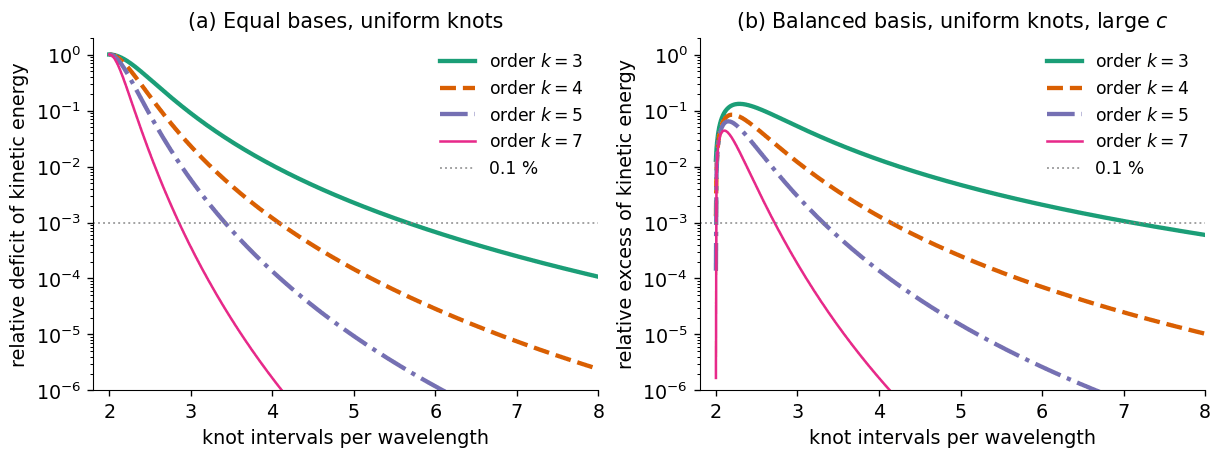

We want to choose a spline basis for the Dirac equation of an electron in an atom. The purpose is a sum over intermediate states, so we'll diagonalize a full matrix. Let's allow a kinetic-energy error of 0.1 % at the shortest wavelength that matters. The curves are calculated for waves built from B-splines of order $k$, piecewise polynomials of degree $k-1$.

First, which panel do we buy from? Look here, at the left edge of (a), where the large and small components share the same splines. At two intervals per wavelength the coefficients alternate in sign, and all four curves meet at a deficit of one. That wave is charged no kinetic energy at all. An attractive potential can then bind it as a false level, for example among the $p_{1/2}$ states. Finer knots don't help, because every uniform mesh has its own two-interval wave.

In (b), each large-component spline brings the small component that the Dirac equation asks of it. Now the error is an excess, so rapid oscillation is paid for in full. We take (b), even though teal reaches the dotted line later there than in (a).

Now the order. Follow the dotted line in (b) from magenta to teal. Teal crosses about 2.6 times as far out, so order 3 needs 2.6 times as many functions as order 7. The time for full diagonalization grows as the cube of the matrix size: $2.6^3 \approx 18$. Order 7 wins clearly.

Would it win if you only stored the nonzero matrix elements? Each spline overlaps $2k-1$ splines, itself included, so multiply each crossing by that number. Orange gives $4.1\times 7\approx 29$, blue $3.3\times 9\approx 30$, and both teal and magenta come out near 35. For sparse storage, then, choose order 4 or 5. The best order depends on what you pay for.

Back to our full matrix, and one more thing before you fix the spacing. Suppose the true shortest wavelength is 20 % below your estimate. Every working point slides left to 0.8 of its position. Try it with your finger: teal rises to about 0.3 %, while magenta climbs almost to its peak, at about 4 %. The steepness that makes high order cheap also makes it unforgiving.

So buy a margin. Read the magenta crossing in (b) and multiply it by 1.25. That's your number of knot intervals per wavelength; divide your estimated shortest wavelength by it to get the knot spacing. At that setting magenta should lie between $10^{-5}$ and $10^{-4}$, and a 20 % misjudgment brings you back to the dotted line.

Use this rule where the knots are uniform and the momenta small compared with $mc$. Close to a heavy nucleus, neither holds, and there you must test convergence directly.